# Output charge, stored energy and effective capacitances of a 1200 V SiC MOSFET

**Conventions.** The gate is shorted to the source, so the channel is off and the output capacitance is $C_{oss}=C_{ds}+C_{gd}$, written $C(v)$ at drain-source voltage $v$. It is the small-signal capacitance $C=dQ/dv$. The charge is taken to be a single-valued function of $v$, with $Q=0$ at $v=0$, so charging and discharging the capacitance itself loses no energy. A capital $V$ denotes the final, or bus, voltage.

## Problem 1. Two integrals and two equivalent capacitors

Express the output charge $Q_{oss}$ and the stored energy $E_{oss}$ through $C(v)$. Find the constant capacitors that store the same charge and the same energy at $V$. Which one is larger if $C(v)$ falls with voltage?

**Solution.** A step $dv$ adds the charge $C\,dv$, which is delivered at voltage $v$ and carries the energy $v\,C\,dv$. Hence

$$Q_{oss}(V)=\int_0^V C(v)\,dv,\qquad E_{oss}(V)=\int_0^V v\,C(v)\,dv .$$

A constant capacitor $C'$ stores the charge $C'V$ and the energy $\tfrac12 C'V^2$. Matching each in turn gives

$$C_{o(tr)}=\frac{Q_{oss}}{V},\qquad C_{o(er)}=\frac{2E_{oss}}{V^2}.$$

The first is the time-related capacitance: a constant current $I$ charges the device from 0 to $V$ in the time $Q_{oss}/I=C_{o(tr)}V/I$. The second is the energy-related capacitance.

To compare them, form

$$Q_{oss}V-2E_{oss}=\int_0^V (V-2v)\,C(v)\,dv=\int_0^{V/2}(V-2v)\,[C(v)-C(V-v)]\,dv .$$

The last step pairs each voltage $v$ with its mirror value $V-v$. If $C$ falls with voltage, the integrand is positive for $0<v<V/2$. Then $Q_{oss}V>2E_{oss}$, and dividing by $V^2$ gives $C_{o(tr)}>C_{o(er)}$.

## Problem 2. Capacitance law from a depletion layer

Model the output capacitance by one planar, one-sided abrupt junction of area $A$. The drift region has uniform donor density $N$ and permittivity $\varepsilon$, the depletion approximation holds, and depletion on the body side is neglected. The built-in potential is $\phi$. Find $C(v)$ as long as the depletion layer ends inside the drift region.

**Solution.** The field rises linearly from zero at the depletion edge to $qNW/\varepsilon$ at the junction. Its integral over the width $W$ is the total potential drop:

$$v+\phi=\frac{qNW^2}{2\varepsilon}\quad\Rightarrow\quad W=\sqrt{\frac{2\varepsilon(v+\phi)}{qN}} .$$

The depletion charge is $qNAW=A\sqrt{2q\varepsilon N(v+\phi)}$. Its derivative with respect to $v$ is

$$C(v)=A\sqrt{\frac{q\varepsilon N}{2(v+\phi)}}=\frac{\varepsilon A}{W}.$$

Setting $\phi=0$ gives the square-root law $C(v)\propto v^{-1/2}$.

## Problem 3. Results for the square-root law

For $C(v)=k\,v^{-1/2}$ with constant $k$, express $Q_{oss}$, $E_{oss}$ and both effective capacitances through the value $C(V)$ at the final voltage.

**Solution.** The capacitance diverges at $v=0$, but both integrals converge:

$$Q_{oss}=k\int_0^V v^{-1/2}dv=2k\sqrt{V},\qquad E_{oss}=k\int_0^V v^{1/2}dv=\tfrac23 k\sqrt{V^3}.$$

Substituting $k=C(V)\,V^{1/2}$ gives

$$Q_{oss}=2\,C(V)\,V,\qquad E_{oss}=\tfrac23\,C(V)\,V^2,$$

and therefore

$$C_{o(tr)}=2\,C(V),\qquad C_{o(er)}=\tfrac43\,C(V).$$

The small-signal value read at $V$ thus gives half of the charge if it is used as a constant capacitor. It gives three quarters of the energy.

## Problem 4. What the built-in potential changes

Repeat Problem 3 for $\phi>0$, using $x=\phi/V$. In which direction do the two ratios to $C(V)$ move?

**Solution.** With $t=v/V$, Problem 2 gives $C(tV)/C(V)=\sqrt{(1+x)/(t+x)}$. The definitions in Problem 1 become

$$r_{tr}=\frac{C_{o(tr)}}{C(V)}=\int_0^1\sqrt{\frac{1+x}{t+x}}\,dt,\qquad r_{er}=\frac{C_{o(er)}}{C(V)}=2\int_0^1 t\,\sqrt{\frac{1+x}{t+x}}\,dt .$$

The first integral follows directly. For the second, write the factor $t$ as $(t+x)-x$. The results are

$$r_{tr}=2\left[1+x-\sqrt{x(1+x)}\right],$$

$$r_{er}=\tfrac43\left[(1+x)(1-2x)+2x\sqrt{x(1+x)}\right].$$

For $0<t<1$ the fraction under the root falls as $x$ grows, because

$$\frac{\partial}{\partial x}\,\frac{1+x}{t+x}=\frac{t-1}{(t+x)^2}<0 .$$

Both ratios therefore fall from their values 2 and 4/3 at $x=0$. To leading order in small $x$,

$$r_{tr}\approx 2(1-\sqrt{x}),\qquad r_{er}\approx\tfrac43(1-x).$$

The charge ratio responds to $\sqrt{x}$ and the energy ratio to $x$. The built-in potential alters $C$ most at low voltage, where the factor $v$ in the energy integral gives little weight.

## Problem 5. Hard turn-on at zero load current

Two identical MOSFETs, S1 (low side) and S2 (high side), form a half-bridge on a constant bus voltage $V$. Initially S1 blocks $V$ and S2 has zero voltage; both channels are off. No load current flows. S1 is now turned on, while S2 conducts only the current that charges its output capacitance. How much energy is dissipated, for any $C(v)$?

**Solution.** Compare the states before and after the transition.

| | Before | After |
|---|---|---|
| Energy in S1 | $E_{oss}$ | 0 |
| Energy in S2 | 0 | $E_{oss}$ |
| Total | $E_{oss}$ | $E_{oss}$ |

The stored energy is unchanged. The bus has meanwhile delivered the charge $Q_{oss}$ that now sits in S2, and it did so at constant voltage $V$. Energy conservation gives

$$E_{loss}=Q_{oss}V=C_{o(tr)}V^2 .$$

Loop inductance does not alter this balance if its current is zero before the transition and has decayed to zero after it. The energy used to drive the gate is counted separately.

**Where the energy goes.** Neglect loop inductance and any resistance outside the channel of S1, so that $v_1+v_2=V$ throughout. The channel of S1 then carries the discharge current of S1 and the charging current of S2. Its dissipation is

$$\int_0^V v_1\,[C(v_1)+C(V-v_1)]\,dv_1=E_{oss}+(Q_{oss}V-E_{oss}).$$

The second term follows from the substitution $u=V-v_1$, which turns it into $\int_0^V (V-u)\,C(u)\,du$. The channel thus burns the energy $E_{oss}$ stored in its own device and, in addition, $Q_{oss}V-E_{oss}$ while charging the partner. Counting $E_{oss}$ alone omits the second part.

By Problem 1, the loss exceeds $2E_{oss}$ whenever $C$ falls with voltage. For the square-root law, Problem 3 gives

$$E_{loss}=2\,C(V)\,V^2=3E_{oss}.$$

## Problem 6. Model of a 1200 V SiC MOSFET at 800 V

Apply the results to a half-bridge of two model MOSFETs rated at 1200 V, on a 800 V bus. Each is described by the junction of Problem 2 with these assumed parameters: relative permittivity 10, donor density 10¹⁶ cm⁻³, area 10 mm² and drift-region thickness 12 µm. The bridge switches at 100 kHz without load current. Find the charge, energies, effective capacitances and switching power, and bound the influence of the built-in potential.

**Solution.**

**Step 1: bound the built-in potential.** Take both sides of the junction as nondegenerate, with the same band gap $E_g$. The two Fermi levels, measured from the band edges before contact, then lie inside the gap. Their difference is $q\phi$, so $0<\phi<E_g/q$. The band gap of 4H-SiC is 3.26 eV (compiled value, Deguchi 2016), which gives the upper bound $x=$ 0.00407 at 800 V.

**Step 2: check the depletion width.** At $\phi=0$ the width is 9.40 µm, and at $\phi=E_g/q$ it is 9.42 µm. Both are smaller than the assumed drift thickness, so the capacitance law of Problem 2 applies up to the bus voltage.

**Step 3: evaluate both limits.** The column $\phi=0$ uses Problem 3, and the other column uses Problem 4.

| Quantity at 800 V | $\phi=0$ | $\phi=E_g/q$ |
|---|---:|---:|
| $C(V)$ in pF | 94.2 | 94.0 |
| $Q_{oss}$ in nC | 151 | 141 |
| $E_{oss}$ in µJ | 40.2 | 39.9 |
| $C_{o(tr)}$ in pF | 188 | 177 |
| $C_{o(er)}$ in pF | 126 | 125 |
| $E_{loss}=Q_{oss}V$ in µJ | 121 | 113 |

With $A$, $N$ and $\varepsilon$ fixed, $C(v)$ falls at every $v>0$ as $\phi$ grows. So do its integrals, and each quantity of the model lies between its two table values.

**Step 4: compare the ratios.** At the upper bound, $C_{o(tr)}/C(V)$ is 1.88 instead of 2, a reduction of 6.0 %. The ratio $C_{o(er)}/C(V)$ is 1.329 instead of 4/3, a reduction of 0.36 %. The charge ratio is the more sensitive one, as Problem 4 predicts.

The reduction of the charge ratio rises steeply from $x=0$, while that of the energy ratio grows slowly and stays much smaller. Both reductions are plotted against $x=\phi/V$, relative to the values 2 and 4/3 at $x=0$, and depend on no other parameter of the model. The vertical line marks the upper bound $x=$ 0.00407 at 800 V.

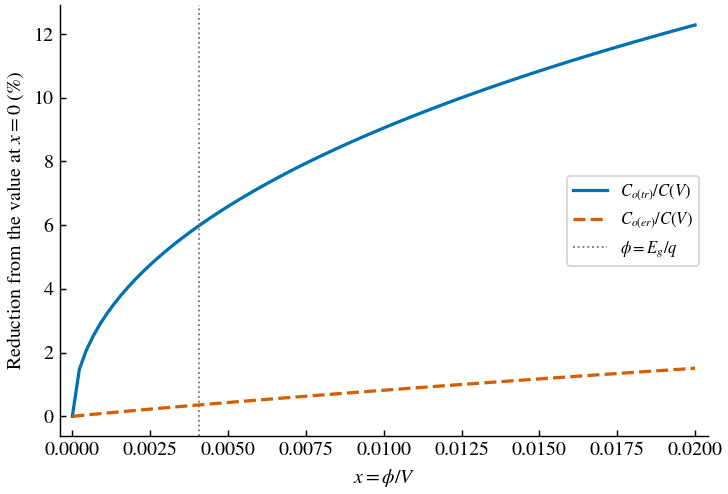

**Step 5: find the switching power.** With no load current, and with leakage neglected, the midpoint voltage stays where it is during each dead time. Both turn-ons in a period are then hard, and each dissipates $Q_{oss}V$. At switching frequency $f$ the bridge loses

$$P=2f\,Q_{oss}V .$$

This is 24.1 W for $\phi=0$ and 22.6 W for $\phi=E_g/q$. Inserting $E_{oss}$ in place of $Q_{oss}V$ would give 8.04 W and 7.99 W. The dissipation is therefore 3.00 times the $E_{oss}$ estimate at $\phi=0$ and 2.83 times at the upper bound.

For this model bridge, the hard-switching loss at zero current follows from $C_{o(tr)}V^2$, while $\tfrac12C_{o(er)}V^2$ gives the energy stored in one device.